# Pair annihilation from the Doi–Peliti action, with an application to excitons in a MoS₂ layer

**Conventions.** Particles hop on a $d$-dimensional lattice with site volume $v$. Any number may share a site, and the initial occupation numbers are independent Poisson variables with mean density $n_0$. Two particles on one site annihilate, $A+A\to\emptyset$. A site holding $m$ particles loses a pair at rate $k_0m(m-1)$, so one pair disappears at rate $w=2k_0$. The continuum coupling is $k=k_0v$, and the mean-field law reads $dn/dt=-2kn^2$. Momentum integrals $\int_q=\int d^dq/(2\pi)^d$ run over the Brillouin zone. The hopping dispersion $\omega_q$ tends to $Dq^2$ at small $q$, and $\gamma$ is Euler's constant.

## Problem 1. From master equation to action

Derive the field-theoretic action, and check its noise term with the second factorial moment.

**Solution.** On one site the reaction obeys
$$\dot P_m=k_0\left[(m+2)(m+1)P_{m+2}-m(m-1)P_m\right].$$
Let $a|m\rangle=m|m-1\rangle$, $a^\dagger|m\rangle=|m+1\rangle$ and $|P\rangle=\sum_mP_m|m\rangle$. Then $\partial_t|P\rangle=-H|P\rangle$ with
$$H=k_0\left(a^{\dagger2}-1\right)a^2 .$$
Averages are taken with the projection state $\langle 0|e^{a}$, on which $a^\dagger$ acts to the left as 1. The shift $a^\dagger=1+\bar a$ therefore removes the projection state from the path integral and gives
$$H=k_0\left(2\bar a+\bar a^2\right)a^2 .$$

Time slicing with coherent states replaces the normally ordered operators by fields, $a\to v\phi$ and $\bar a\to\bar\phi$. The sum over sites becomes $\int d^dx/v$. Hopping contributes $-D\bar\phi\nabla^2\phi$ at long wavelength, and the Poisson start contributes a source. The weight is $e^{-S}$ with
$$S=\int d^dx\,dt\left[\bar\phi(\partial_t-D\nabla^2)\phi+2k\bar\phi\phi^2+k\bar\phi^2\phi^2\right]-n_0\int d^dx\,\bar\phi(x,0).$$
The density is $n=\langle\phi\rangle$.

*Check.* For one site, the master equation gives
$$\frac{d}{dt}\langle m(m-1)\rangle=k_0\langle m(m-1)[(m-2)(m-3)-m(m-1)]\rangle .$$
The right side equals $-4k_0\langle m(m-1)(m-2)\rangle-2k_0\langle m(m-1)\rangle$. In the action, the first term comes from $2k\bar\phi\phi^2$ and the second from $k\bar\phi^2\phi^2$. The latter thus acts as noise of negative variance $-2k\phi^2$.

## Problem 2. Critical dimension and allowed diagrams

Find $d_c$, and determine which parameters can be renormalised.

**Solution.** Measure lengths in $\kappa^{-1}$ and $Dt$ in $\kappa^{-2}$. Choose $\bar\phi$ dimensionless, so that $\phi$ scales as $\kappa^d$. A term $g\,\bar\phi^j\phi^\ell$ in the action then has
$$g/D\sim\kappa^{\,2+d-\ell d}.$$
For $\ell=2$ this is $\kappa^{2-d}$, which is marginal at $d_c=2$. For $\ell\ge3$ the exponent is negative at $d=2$, so such terms are irrelevant there.

Each vertex takes in two lines and emits one or two. A single incoming line therefore cannot enter a vertex without a partner, and the propagator has no loop correction. Neither $D$ nor the field normalisation is renormalised. Two incoming lines can only meet repeatedly, which produces a ladder. The sole parameter to renormalise is $k$.

## Problem 3. The ladder sum

Sum the ladder at zero total momentum and Laplace variable $s$.

**Solution.** Define the pair-return density and its Laplace transform,
$$g(u)=\int_q e^{-2\omega_qu},\qquad G(s)=\int_0^\infty du\,e^{-su}g(u)=\int_q\frac{1}{s+2\omega_q}.$$
The two outgoing lines of one vertex join the two incoming lines of the next in 2 ways. Each further rung thus multiplies the amplitude by $-2kG$:
$$k_R(s)=k\sum_{j\ge0}(-2kG)^j=\frac{k}{1+2kG(s)},\qquad \frac1{2k_R(s)}=\frac1{2k}+G(s).$$
The closed form continues the series beyond its radius of convergence. It also follows from the resolvent of the relative motion with a sink of strength $w$ at the origin. Both reaction vertices acquire the same factor $k_R/k$.

At long times $g(u)\to(8\pi Du)^{-d/2}$, which fixes the behaviour at small $s$:

- **$d>2$:** $G(0)$ is finite, and $k_R(0)=k/[1+2kG(0)]$.
- **$d=2$:** define $\tau$ by $\int_0^Tg\,du\to\ln(T/\tau)/(8\pi D)$ for large $T$. Then $G(s)\to[-\ln(s\tau)-\gamma]/(8\pi D)$.
- **$d=2-\varepsilon$, $\varepsilon>0$:** $G(s)\to(8\pi D)^{-d/2}\,\Gamma(\varepsilon/2)\,s^{-\varepsilon/2}$.

In the last case $G$ grows without bound as $s\to0$, so $2k_R\to1/G$ whatever the value of $k>0$. In units of $(8\pi D)^{d/2}s^{\varepsilon/2}$ this fixed-point coupling is $1/\Gamma(\varepsilon/2)=O(\varepsilon)$.

## Problem 4. The density to one loop

Compute the first fluctuation correction to the mean-field decay in the limit $n_0\to\infty$.

**Solution.** The tree-level density solves $\dot n_c=-2kn_c^2$, so $n_c=1/(2kt)$. The full density obeys
$$\dot n=-2k\left(n^2+C\right),\qquad C=\langle\phi^2\rangle-\langle\phi\rangle^2=\int_qC_q .$$
Linearising about $n_c$, with the noise of Problem 1, gives
$$\dot C_q=-\left(2\omega_q+\frac4t\right)C_q-\frac1{2kt^2}.$$
The Poisson start supplies no initial $C_q$. Hence
$$C(t)=-\frac{1}{2kt^4}\int_0^t dy\,y^2g(t-y).$$
The correlation is negative: annihilation depletes close pairs.

Write $n=n_c+n_1$. To first order $\dot n_1+2n_1/t=-2kC$, so that
$$nt=\frac1{2k}+F(t),\qquad F(t)=\frac1t\int_0^t\frac{dx}{x^2}\int_0^xdy\,y^2g(x-y).$$

Now replace $k$ by the running coupling $k_R$ taken at $s=1/t$:
$$nt=\frac1{2k_R}+\left[F(t)-G(1/t)\right]+O(k_R).$$
The order of the remainder follows from renormalised perturbation theory: $k$ is the only parameter that needs renormalisation, so the coefficients of the series in $k_R$ stay finite at $d_c$. In $d=2-\varepsilon$ the one-loop bracket shows this directly. With $g(u)=(8\pi Du)^{-d/2}$,
$$F=(8\pi D)^{-d/2}t^{\varepsilon/2}\,\frac{B(3,\varepsilon/2)}{1+\varepsilon/2},\qquad B(3,\varepsilon/2)=\frac{2}{\frac\varepsilon2\left(1+\frac\varepsilon2\right)\left(2+\frac\varepsilon2\right)}.$$
Both $F$ and $G(1/t)$ contain the pole $2/\varepsilon$. It cancels in their difference, which leaves $\gamma-\frac52$ in units of $(8\pi D)^{-d/2}t^{\varepsilon/2}$ as $\varepsilon\to0$.

## Problem 5. The three decay laws

Obtain the late-time density above, at and below two dimensions.

**Solution.**

**Above two dimensions.** Since $g$ is integrable, $x^{-2}\int_0^x(x-u)^2g(u)\,du\to G(0)$, and so $F\to G(0)$. The dimensionless running coupling, proportional to $k_Rt^{1-d/2}D^{-d/2}$, tends to zero and removes the higher loops. Therefore
$$n\to\frac{1}{2k_R(0)\,t},\qquad k_R(0)=\frac{k}{1+2kG(0)} .$$
The mean-field power survives, with the renormalised coefficient in place of $k$.

**At two dimensions.** For large $x$, the $1/u$ tail of $g$ gives
$$\frac{1}{x^2}\int_0^x(x-u)^2g(u)\,du\to\frac{1}{8\pi D}\left[\ln\frac x\tau-2+\frac12\right].$$
Averaging over $x$ from 0 to $t$ subtracts another 1, so
$$nt=\frac1{2k}+\frac{1}{8\pi D}\left[\ln\frac t\tau-\frac52\right]+O\!\left(\frac1{\ln t}\right).$$
The logarithm eventually exceeds both constants, and $n\to\ln(t/\tau)/(8\pi Dt)$.

**Below two dimensions.** At the fixed point $1/(2k_R)=G(1/t)$, so $nt=F$ up to terms of order $\varepsilon$ in the amplitude. Expanding,
$$(8\pi)^{-1+\varepsilon/2}\left[\frac2\varepsilon-\frac52+O(\varepsilon)\right]=\frac1{4\pi\varepsilon}+\frac{2\ln8\pi-5}{16\pi}+O(\varepsilon),$$
$$n=\left[\frac1{4\pi\varepsilon}+\frac{2\ln 8\pi-5}{16\pi}+O(\varepsilon)\right](Dt)^{-d/2}.$$
Neither $k$ nor $n_0$ appears.

## Problem 6. The short-time scale of a triangular lattice

Find $\tau$ for hopping at rate $h$ to each of the six neighbours at distance $b$.

**Solution.** The site area is $v=\sqrt3\,b^2/2$. With phases $x,y$ along two lattice vectors at 120° to each other,
$$\omega=h\left[6-2\cos x-2\cos y-2\cos(x+y)\right],\qquad D=\tfrac32hb^2.$$
Set $\sigma=s/(2h)$. Then $G=J(\sigma)/(2hv)$, where $J$ is the average of $[\sigma+\omega/h]^{-1}$ over both phases. The average over $y$ is elementary because $\cos y+\cos(x+y)=2\cos\frac x2\cos\left(y+\frac x2\right)$:
$$J=\frac1\pi\int_0^\pi\frac{dx}{\sqrt{(\sigma+6-2\cos x)^2-16\cos^2(x/2)}}.$$

For small $\sigma$, split the integral at $\delta$ with $\sqrt\sigma\ll\delta\ll1$.

- *Inner part.* The root is $\sqrt{8\sigma+12x^2}$, and the integral tends to $\frac1{4\sqrt3}\ln(6\delta^2/\sigma)$.
- *Outer part.* At $\sigma=0$ the root is $4\sin\frac x2\sqrt{3+\sin^2\frac x2}$. The substitution $z=\cos\frac x2$ gives
$$\int_0^{\cos(\delta/2)}\frac{dz}{2(1-z^2)\sqrt{4-z^2}}=\frac{1}{2\sqrt3}\,\mathrm{artanh}\frac{\sqrt3\,z}{\sqrt{4-z^2}}\Bigg|_{z=\cos(\delta/2)}\to\frac1{4\sqrt3}\ln\frac{12}{\delta^2}.$$

The split point cancels in the sum:
$$J\to\frac{1}{4\sqrt3\,\pi}\ln\frac{72}{\sigma},\qquad G(s)\to\frac1{8\pi D}\ln\frac{96\,D}{b^2s}.$$
Comparison with Problem 3 yields $\tau=b^2e^{-\gamma}/(96\,D)$. The density on this lattice is therefore
$$nt=\frac1{2k}+\frac1{8\pi D}\left[\ln\frac{96\,Dt}{b^2}+\gamma-\frac52\right]+O\!\left(\frac1{\ln t}\right).$$

## Problem 7. Excitons in a MoS₂ layer

Apply the result to a model of exciton annihilation in monolayer MoS₂. Find the density at 1, 10 and 100 ns, and the time at which the fluctuation term equals the mean-field term.

**Solution.** The model layer takes its lattice constant from the compiled bulk value $a=$ 3.16 Å (2H-MoS₂, listed by arXiv:1605.07067). Excitons hop between cells on a triangular lattice of assumed spacing $b=5\,a$. The further assumed parameters are a diffusion coefficient $D=$ 0.1 cm²/s, a pair annihilation rate $w=$ 10¹³ s⁻¹ within a cell, and an initial density $n_0=$ 10¹² cm⁻². Each event removes both excitons, and the model contains no other decay channel.

The spacing is $b=$ 1.58 nm and the cell area is $v=$ 2.16 nm². These give
$$2k=wv .$$
Numerically, $2k=$ 0.216 cm²/s, so $1/(2k)=$ 4.63 s/cm². The coefficient of the logarithm is $1/(8\pi D)=$ 0.398 s/cm².

*Premises.* At 1 ns the tree solution with finite $n_0$ lies below $1/(2kt)$ by the fraction $1/(1+2kn_0t)=$ 0.0046, which is under one percent. The expansion parameter $2k_R/(8\pi D)$, taken at $s=1/t$, is 0.041 at that time and falls as $t$ grows.

Let $Y=nt$ from Problem 6, without its remainder. The instantaneous rate coefficient follows by differentiating $n=Y/t$:
$$K(t)=-\frac{\dot n}{n^2}=\frac{Y-1/(8\pi D)}{Y^2}.$$

| $t$ (ns) | $n$ (cm⁻²) | $1/(2kt)$ (cm⁻²) | ratio | $K$ (cm²/s) |
|---|---|---|---|---|
| 1 | 8.98 × 10⁹ | 4.63 × 10⁹ | 1.94 | 0.106 |
| 10 | 9.89 × 10⁸ | 4.63 × 10⁸ | 2.14 | 0.0970 |
| 100 | 1.08 × 10⁸ | 4.63 × 10⁷ | 2.34 | 0.0891 |

The ratio to the mean-field density rises with time, and $K$ falls below its mean-field value $2k$. The cause is the depletion of close pairs found in Problem 4: diffusion in two dimensions refills the depleted neighbourhood too slowly to keep the rate coefficient constant.

The fluctuation term equals $1/(2k)$ when
$$t_\times=\frac{b^2}{96\,D}\exp\left[\frac{8\pi D}{2k}+\frac52-\gamma\right].$$
For the model layer $t_\times=$ 1.99 ns, between the first two times of the table. Beyond $t_\times$ the logarithmic term is the larger one, and as $t\to\infty$ the density approaches
$$n\to\frac{\ln(t/\tau)}{8\pi Dt},$$
in which the annihilation rate $w$ no longer appears.

The fluctuation term rises as a straight line on the logarithmic time axis and crosses the constant mean-field term $1/(2k)$ at $t_\times=$ 1.99 ns. Both terms are plotted with their sum $nt$, without the remainder, for the model layer with $b=$ 1.58 nm, $D=$ 0.1 cm²/s and $w=$ 10¹³ s⁻¹ held fixed.

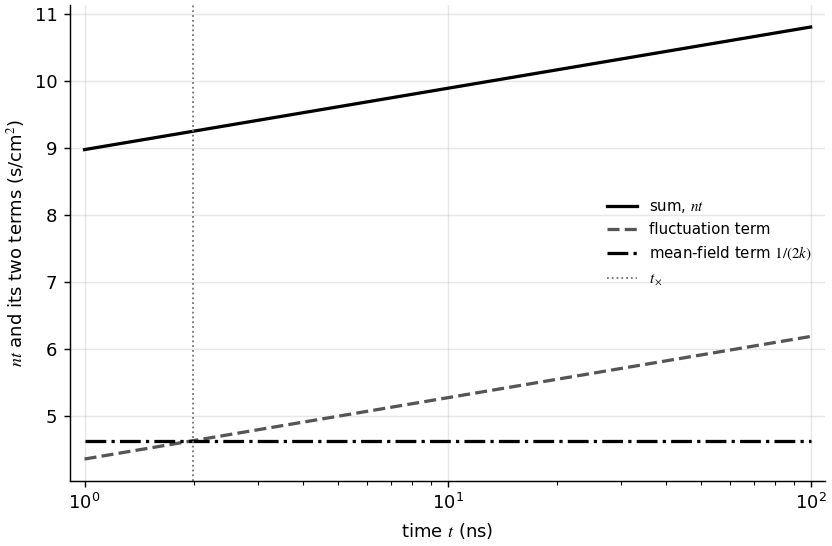

